Dear colleague,

Gaussian integrals over the Yukawa kernel $e^{-\gamma r}/r$ and the Slater kernel $e^{-\gamma r}$ reduce to short sums whose nodes and weights depend on two dimensionless numbers. I use atomic units, $r=r_{12}$, $\gamma>0$ and real, normalised, primitive Cartesian Gaussians. In $(ab|cd)$ the pair $ab$ belongs to electron 1, and $L$ is the sum of the four angular momenta. I call the Yukawa integral $Y$ and the Slater integral $S$.

\paragraph{Dimensional analysis.}
By the Gaussian product theorem, each pair is a linear combination of a spherical Gaussian cloud of unit charge and its derivatives with respect to the centre. The derivative orders on the two clouds add to at most $L$. Let the clouds have exponents $p$, $q$ and separation $R$, and put $\rho=pq/(p+q)$. The three lengths $\rho^{-1/2}$, $R$ and $1/\gamma$ leave two independent ratios:
\begin{equation}
T=\rho R^2,\qquad U=\frac{\gamma^2}{4\rho},\qquad \gamma R=2\sqrt{TU}.
\end{equation}
Start from
\begin{equation}\label{eq:laplace}
\frac{e^{-\gamma r}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty \exp\left(-u^2r^2-\frac{\gamma^2}{4u^2}\right)du
\end{equation}
and substitute $u^2=\rho x/(1-x)$, with $x=t^2$. The average of $e^{-u^2r^2}$ over the two clouds is $(1-x)^{3/2}e^{-Tx}$, while $du=\sqrt\rho\,(1-x)^{-3/2}dt$. Each centre derivative brings down at most one power of $x$, so
\begin{equation}
Y=2\sqrt{\frac{\rho}{\pi}}\int_0^1P(x)\,w\,dt,\qquad w=\exp\left[-Tt^2+U(1-t^{-2})\right].
\end{equation}
The polynomial $P$ includes the normalisation and has degree at most $L$. It contains no $\gamma$, so it is the Coulomb polynomial: the product of three two-dimensional integrals, one per Cartesian direction. Since $S=-\partial Y/\partial\gamma$,
\begin{equation}
S=2\sqrt{\frac{U}{\pi}}\int_0^1P(x)\,(t^{-2}-1)\,w\,dt.
\end{equation}
If you stretch all lengths, including $1/\gamma$ and the Gaussian widths, by a factor $s$, then $T$, $U$, $P$ and $S$ stay fixed and $Y$ becomes $Y/s$.

\paragraph{Counting roots.}
For $U>0$ all the moments
\begin{equation}
G_m=\int_0^1t^{2m}w\,dt,\qquad H_m=G_{m-1}-G_m=-\frac{\partial G_m}{\partial U}
\end{equation}
are finite. By Gauss's theorem, a positive weight has an $n$-point rule $\sum_iW_if(x_i)$, built from $2n$ moments, that is exact for polynomials $f$ of degree up to $2n-1$. The weights $w$ and $(t^{-2}-1)w$, with moments $G_m$ and $H_m$, therefore take $\lfloor L/2\rfloor+1$ roots each. The common weight $t^{-2}w$, with moments $G_{m-1}$, serves both kernels. Its integrands $xP$ and $(1-x)P$ are one degree higher, so it takes $\lfloor(L+1)/2\rfloor+1$ roots.

For two roots and moments $\mu_0,\dots,\mu_3$, the nodes $x_1<x_2$ are the zeros of $\pi_2=x^2-\sigma x+\tau$. Orthogonality to $1$ and $x$ fixes $\sigma$ and $\tau$, and the first two moments fix the weights:
\begin{equation}\label{eq:two}
\sigma=\frac{\mu_0\mu_3-\mu_1\mu_2}{\mu_0\mu_2-\mu_1^2},\quad
\tau=\frac{\mu_1\mu_3-\mu_2^2}{\mu_0\mu_2-\mu_1^2},\quad
W_1=\frac{\mu_0x_2-\mu_1}{x_2-x_1}=\mu_0-W_2.
\end{equation}
Taking $\sqrt U/t\pm\sqrt T\,t$ as the integration variable gives
\begin{equation}\label{eq:closed}
\sqrt U\,G_{-1}\mp\sqrt T\,G_0=\frac{\sqrt\pi}{2}\,e^{U\pm\gamma R}\,\mathrm{erfc}\left(\sqrt U\pm\sqrt T\right),
\end{equation}
and integrating $d(t^{2m+1}w)/dt$ gives
\begin{equation}\label{eq:rec}
2T\,G_{m+1}=(2m+1)G_m+2U\,G_{m-1}-e^{-T}.
\end{equation}

\paragraph{Small $U$ at fixed $T$.}
At $U=0$ the $G_m$ with $m\ge0$ are the Boys functions $F_m(T)$. Expanding (\ref{eq:closed}) in $\sqrt U$ yields
\begin{equation}
G_0=F_0-\sqrt{\pi U}+BU+O(U^{3/2}),\qquad B=(1+2T)F_0+e^{-T}.
\end{equation}
For $m\ge1$, $H_m$ stays finite at $U=0$, so the square-root term is absent:
\begin{equation}\label{eq:smallU}
G_m=F_m-U(F_{m-1}-F_m)+O(U^{3/2}).
\end{equation}
For two unit clouds ($P=1$), $Y$ is thus the Coulomb value minus $\gamma$ to first order, and $S=1-\gamma\langle r\rangle+\dots$, with mean distance $\langle r\rangle=B/\sqrt{\pi\rho}$. I place the crossover at $\gamma\langle r\rangle=1$. This means $U=\pi/16$ for $T\to0$ and $U\simeq1/(4T)$ for $T\gg1$.

\paragraph{Large $U$ at fixed $T$.}
With $v=t^{-2}-1$,
\begin{equation}
G_m=\frac12\int_0^\infty(1+v)^{-m-3/2}\,e^{-T/(1+v)}\,e^{-Uv}\,dv,
\end{equation}
and $H_m$ has an extra factor $v$. Watson's lemma gives
\begin{equation}\label{eq:largeU}
G_m=\frac{e^{-T}}{2U}\left[1+\frac{T-m-3/2}{U}+O(U^{-2})\right],
\end{equation}
\begin{equation}
H_m=\frac{e^{-T}}{2U^2}\left[1+\frac{2(T-m-3/2)}{U}+O(U^{-2})\right].
\end{equation}
The first corrections are small for $U\gg T+m+3/2$. For unit clouds the leading terms make $Y$ and $S$ equal to the cloud overlap $(\rho/\pi)^{3/2}e^{-T}$ times $4\pi/\gamma^2$ and $8\pi/\gamma^3$: both kernels act as contact interactions. In $y=U(1-x)$ the two weights become proportional to $e^{-y}$ and $ye^{-y}$. The nodes therefore approach $1-y_i/U$, with Laguerre zeros $y_i=2\pm\sqrt2$ for the two-root Yukawa rule and $3\pm\sqrt3$ for the Slater rule.

\paragraph{Small $T$ at fixed $U$.}
Expanding $e^{-Tx}$ gives
\begin{equation}
G_m(T,U)=G_m(0,U)-T\,G_{m+1}(0,U)+\epsilon,
\end{equation}
with $0\le\epsilon\le T^2G_{m+2}(0,U)/2$. For $m=0$ the correction equals the leading term at $T=G_0(0,U)/G_1(0,U)$. This crossover tends to 3 for $U\to0$ and, by (\ref{eq:largeU}), to 1 for $U\to\infty$.

\paragraph{Large $T$.}
The weight $w$ peaks at $t^4=U/T$. The peak enters the interval at $T=U$, that is, at $R=\gamma/(2\rho)$, which separates the contact side from the far side. For $T>U$, extend the integral to infinity, evaluate it by (\ref{eq:laplace}) and subtract the added tail $\delta$:
\begin{equation}
G_0=\frac12\sqrt{\frac{\pi}{T}}\,e^{U-\gamma R}-\delta,\qquad 0<\delta<\frac{e^{-T}}{2(T-U)}.
\end{equation}
The bound holds because $d\ln w/dt\le-2(T-U)$ for $t\ge1$. Equality at $t=1$ makes it also the leading term of $\delta$ as $T\to\infty$. With $\kappa=\sqrt T-\sqrt U$, the relative correction is below $e^{-\kappa^2}/(\sqrt\pi\,\kappa)$, so the far regime is $\kappa\gg1$. There (\ref{eq:closed}) and (\ref{eq:rec}) give, for unit clouds,
\begin{equation}\label{eq:far}
Y\simeq e^U\frac{e^{-\gamma R}}{R},\qquad
S\simeq e^{U-\gamma R}\left(1-\sqrt{\frac UT}\right),\qquad
\frac{G_1}{G_0}\simeq\frac{1+\gamma R}{2T}.
\end{equation}
The cloud size thus leaves a factor $e^U$ that persists at large distance. The last ratio is the weighted mean of the Yukawa nodes. At $\gamma R=1$ it crosses from the Coulomb value $1/(2T)$ to the peak position $\sqrt{U/T}$.

\paragraph{Numbers for $(pp|ps)$ in a model of N$_2$.}
Put atom 1 at the origin and atom 2 at $z=R$, with an assumed $R=2.1$ bohr and an assumed $\gamma=1$ bohr$^{-1}$. Take $(p_zp_z|p_zs)$ with the first pair on atom 1, the second on atom 2, and positive lobes towards $+z$. All four functions share one exponent $\alpha$, assumed to be 0.01, 1 or 10 bohr$^{-2}$, so $\rho=\alpha$. The numbers below belong to this model.

The first pair is $1+\partial^2/(4\alpha)$ acting on its unit cloud, and the second is $\partial/(2\sqrt\alpha)$ acting on its own, where $\partial$ differentiates with respect to the centre's $z$ coordinate. The integral follows from the unit-cloud result by applying
\begin{equation}
D=\frac{1}{2\sqrt\alpha}\left(\partial_R+\frac{\partial_R^3}{4\alpha}\right),
\end{equation}
so that
\begin{equation}
P=e^{Tx}De^{-Tx}=-\frac{\sqrt T}{2}\left(2x-3x^2+2Tx^3\right).
\end{equation}
Because $P(0)=0$, (\ref{eq:smallU}) shows that $Y$ leaves its Coulomb value at order $\gamma^2$ and that $S$ starts at order $\gamma$. With $L=3$, each separate weight takes two roots, and (\ref{eq:two}) gives:

\begin{center}
\begin{tabular}{lccc}
\hline
 & diffuse & middle & tight\\
\hline
$\alpha$ & $0.01$ & $1$ & $10$\\
$T$ & $0.0441$ & $4.41$ & $44.1$\\
$U$ & $25$ & $0.250$ & $0.0250$\\
Yukawa $x_1$ & $0.894$ & $0.215$ & $0.0246$\\
Yukawa $x_2$ & $0.980$ & $0.650$ & $0.0852$\\
Slater $x_1$ & $0.859$ & $0.142$ & $0.0170$\\
Slater $x_2$ & $0.958$ & $0.449$ & $0.0633$\\
$10^3\,Y$ & $0.169$ & $-73.0$ & $-15.0$\\
$10^3\,S$ & $0.275$ & $-52.7$ & $-19.6$\\
\hline
\end{tabular}
\end{center}

The crossover $T=U$ lies at $\alpha=\gamma/(2R)=0.238$ bohr$^{-2}$, so the diffuse case is on the contact side. Summing (\ref{eq:largeU}) over the powers in $P$ gives
\begin{equation}
Y\simeq\sqrt{\frac{\rho}{\pi}}\,\frac{P(1)\,e^{-T}}{U}\left[1+\frac{T-3/2-P'(1)/P(1)}{U}\right].
\end{equation}
In the diffuse case the bracket is 0.778, while the full $Y$ is 0.816 times the leading term.

The other two cases are on the far side, with $\kappa=1.60$ and $6.48$. Their $Y$ is 0.754 and 1 times the value obtained by applying $D$ to (\ref{eq:far}). Small $U$ does not put the tight case in the Coulomb regime, because $\gamma\langle r\rangle\ge\gamma R=2.10$ for every exponent. Its $Y$ is 0.405 times the Coulomb integral, and this ratio tends to $(1+\gamma R)e^{-\gamma R}=0.380$ as $\alpha\to\infty$.

Compared with the far value and with the Coulomb integral, the full $Y$ of $(p_zp_z|p_zs)$ approaches only the former as $\alpha$ grows; the figure shows both ratios, from (\ref{eq:closed}) and (\ref{eq:rec}), at fixed $R=2.1$ bohr and $\gamma=1$ bohr$^{-1}$. The ratio to the far value rises to 1 beyond the crossover $T=U$, while the ratio to the Coulomb integral levels off at 0.380. For the most diffuse functions, $Y$ and the Coulomb integral even have opposite signs.

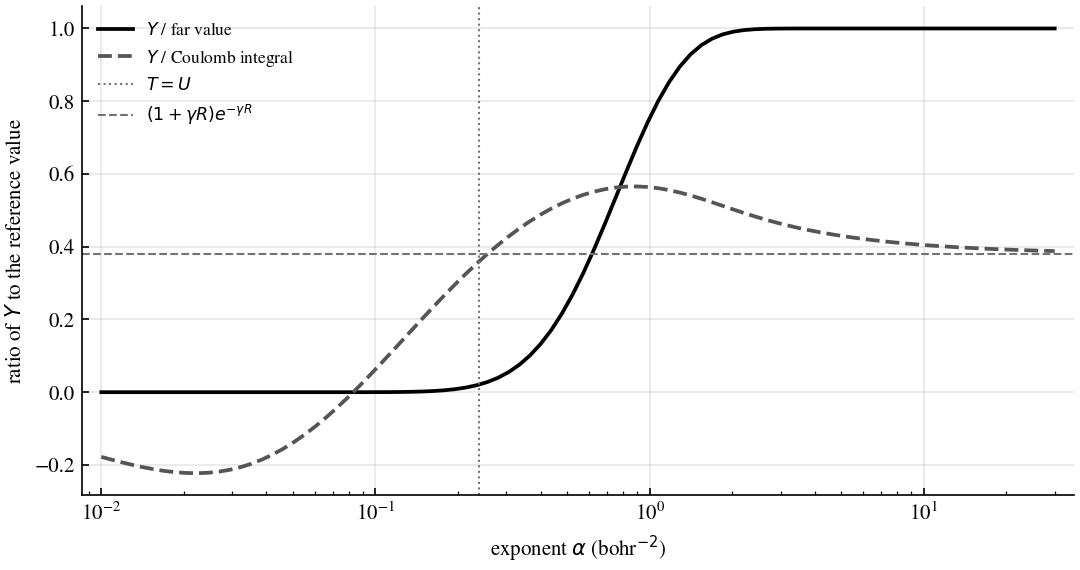

If you want both kernels from the common weight, you need three roots, built from $G_{-1},\dots,G_4$. The quartics $xP$ and $(1-x)P$ have leading coefficients $\mp T^{3/2}$. Each is that coefficient times $\pi_2^2$ plus a cubic, with $\pi_2$ now belonging to the common weight. A two-root rule integrates the cubic and assigns zero to $\pi_2^2$, so its results $Y_2$ and $S_2$ obey
\begin{equation}
Y_2-Y=2\sqrt{\frac{\rho}{\pi}}\,T^{3/2}h,\qquad
S_2-S=-2\sqrt{\frac{U}{\pi}}\,T^{3/2}h,
\end{equation}
where $h=\int_0^1\pi_2^2\,t^{-2}w\,dt=G_3-\sigma G_2+\tau G_1>0$. In the middle case these errors amount to 5.4\% of $|Y|$ and 3.8\% of $|S|$, and the third root removes both.